**Student:** A helix whose repeat holds many chemical units has many vibrations. Why should the number of optically active ones not grow with the repeat?

**Lecturer:** Because light selects the phase from one unit to the next. Let a screw operation turn each unit by $\psi$ about $z$ and shift it by $h$. I describe displacements in axes that turn with the helix, so in a mode of phase $\theta$ unit $n$ carries the factor $e^{in\theta}$. Take light of long wavelength, one-quantum transitions and a symmetric Raman tensor.

In fixed axes, the dipole component along $z$ gains no further factor, while the transverse ones gain $e^{\pm in\psi}$. The sum over a long chain, per unit, vanishes unless the factors cancel: $\theta=0$ or $\pm\psi$. A symmetric tensor has factors of $1$ (twice), $e^{\pm in\psi}$ and $e^{\pm 2in\psi}$, so Raman scattering also admits $\pm2\psi$.

**Student:** That gives phases. Where do the numbers of modes come from?

**Lecturer:** With $p$ atoms per unit, each phase has $3p$ modes. Assume that rigid motions are the only ones without restoring force. Translation along $z$ and rotation about $z$ have $\theta=0$; the two transverse translations have $\theta=\pm\psi$. Phases $\theta$ and $-\theta$ share their frequencies by time reversal. If $0$, $\pm\psi$ and $\pm2\psi$ are five different phases modulo $2\pi$, this leaves

$$(3p-2)\,A,\qquad (3p-1)\,E(\psi),\qquad 3p\,E(2\psi),$$

where each $E$ is a pair.

**Student:** I'd like to see it in a chain that I can solve.

**Lecturer:** Take a model helical semiconductor chain with $p=1$, radius $r$, and assumed geometry $\psi=\pi/3$, $h=r$. Unstressed springs join atoms $n$ and $n+j$ for $j=1,2,3$. Their lengths are $\ell_j$ and their assumed constants are $k_j=g_jK\ell_j^2/(4r^2)$, with $g=(3,1,\tfrac38)$.

Write the radial, tangential and axial amplitudes as $(b_r,-ib_t,-ib_z)$. Projecting the relative displacement on the spring gives $|\delta\ell_j|=(2r/\ell_j)\,|w_j\cdot b|$, with

$$w_j=\Big((1-\cos j\psi)\cos\tfrac{j\theta}{2},\ \sin j\psi\,\sin\tfrac{j\theta}{2},\ j\sin\tfrac{j\theta}{2}\Big).$$

For atomic mass $m$, the equation of motion is $m\omega^2 b=K\sum_j g_j\,w_j(w_j\cdot b)$. I write $\omega^2=\dfrac{3K}{8m}\,\mu$.

**Student:** At $\theta=0$ the last two components of $w_j$ vanish.

**Lecturer:** Those are the two rigid motions. The radial mode remains, with $\mu=12$: one $A$.

At $\theta=\psi$ the vectors are $(\tfrac{\sqrt3}{4},\tfrac{\sqrt3}{4},\tfrac12)$, $(\tfrac34,\tfrac34,\sqrt3)$ and $(0,0,3)$. The combination $b_r=-b_t$, $b_z=0$ stretches nothing: it is a transverse translation. In the basis $(b_r+b_t)/\sqrt2,\ b_z$ the rest is

$$\begin{pmatrix}6&3\sqrt6\\3\sqrt6&19\end{pmatrix},\qquad \mu=\tfrac12\left(25\pm\sqrt{385}\right).$$

At $\theta=2\psi$ they are $(\tfrac14,\tfrac34,\tfrac{\sqrt3}{2})$, $(-\tfrac34,\tfrac34,\sqrt3)$ and $(-2,0,0)$, so

$$\begin{pmatrix}6&0&-\sqrt3\\0&6&5\sqrt3\\-\sqrt3&5\sqrt3&14\end{pmatrix},\qquad \mu=6,\quad 10\pm\sqrt{94}.$$

All three are positive. With assumed $m=$ 80 amu and $K=$ 40 N/m, the wavenumbers $\omega/(2\pi c)$ are:

| Species | Wavenumbers (cm⁻¹) | Count | General count at $p=1$ |
|---|---|---|---|
| $A$ | 195 | 1 | $3p-2=1$ |
| $E(\psi)$ | 92.5, 266 | 2 pairs | $3p-1=2$ |
| $E(2\psi)$ | 31.1, 138, 250 | 3 pairs | $3p=3$ |

**Student:** But six units make one repeat, hence 18 modes. You list 11, counting both partners, plus four rigid motions.

**Lecturer:** The missing three have $\theta=\pi$, which neither selection rule admits. A longer repeat supplies more such phases, but no extra modes at $0$, $\pm\psi$ or $\pm2\psi$.

The plot below shows $\mu$, which is proportional to $\omega^2$, for the three branches of our chain against $\theta/\psi$, with $\psi=\pi/3$, $h=r$ and the ratios $g_j$ held fixed. The optically active modes are marked: one at $\theta=0$, two at $\psi$ and three at $2\psi$, where those at $\psi$ and $2\psi$ have partners at the opposite phases. The branches continue to $\theta=3\psi=\pi$, but no mode there is marked.

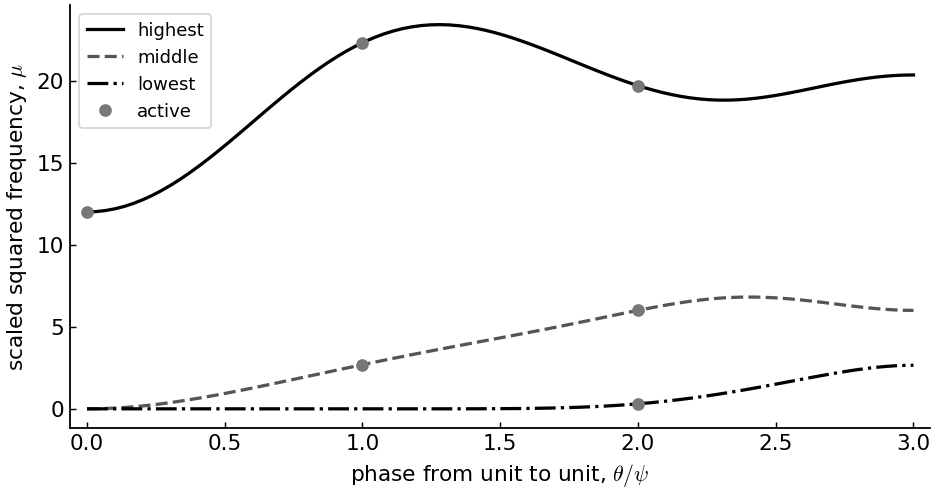

**Student:** I still object to the $A$ mode. A twofold axis runs radially through each atom. It preserves the breathing motion but reverses a dipole along $z$.

**Lecturer:** Correct: in this model the $A$ mode is Raman-allowed but infrared-forbidden. The screw symmetry alone permits $A$ and $E(\psi)$ in both spectra, and $E(2\psi)$ in Raman only. Additional symmetry can remove permissions; it cannot restore a forbidden phase.

**Student:** Then why does isotactic polypropylene give 25 $A$ + 26 $E$, with no third family?

**Lecturer:** Take its unit as C₃H₆, so $p=9$, and its helix as threefold, so $\psi=2\pi/3$. Then $2\psi$ equals $-\psi$ modulo $2\pi$, and the five phases collapse to three. $E(2\psi)$ is the same family as $E(\psi)$, so it must not be counted again. The merged family contains the transverse translations, which leaves $3p-1$ pairs, all permitted by the screw symmetry in infrared and Raman.

**Student:** And a fourfold helix, $\psi=\pi/2$?

**Lecturer:** There $2\psi=\pi$ is its own negative modulo $2\pi$, so the last family consists of $3p$ single modes instead of pairs. The three-family formula with pairs needs all five phases to be different, as they are in our sixfold chain.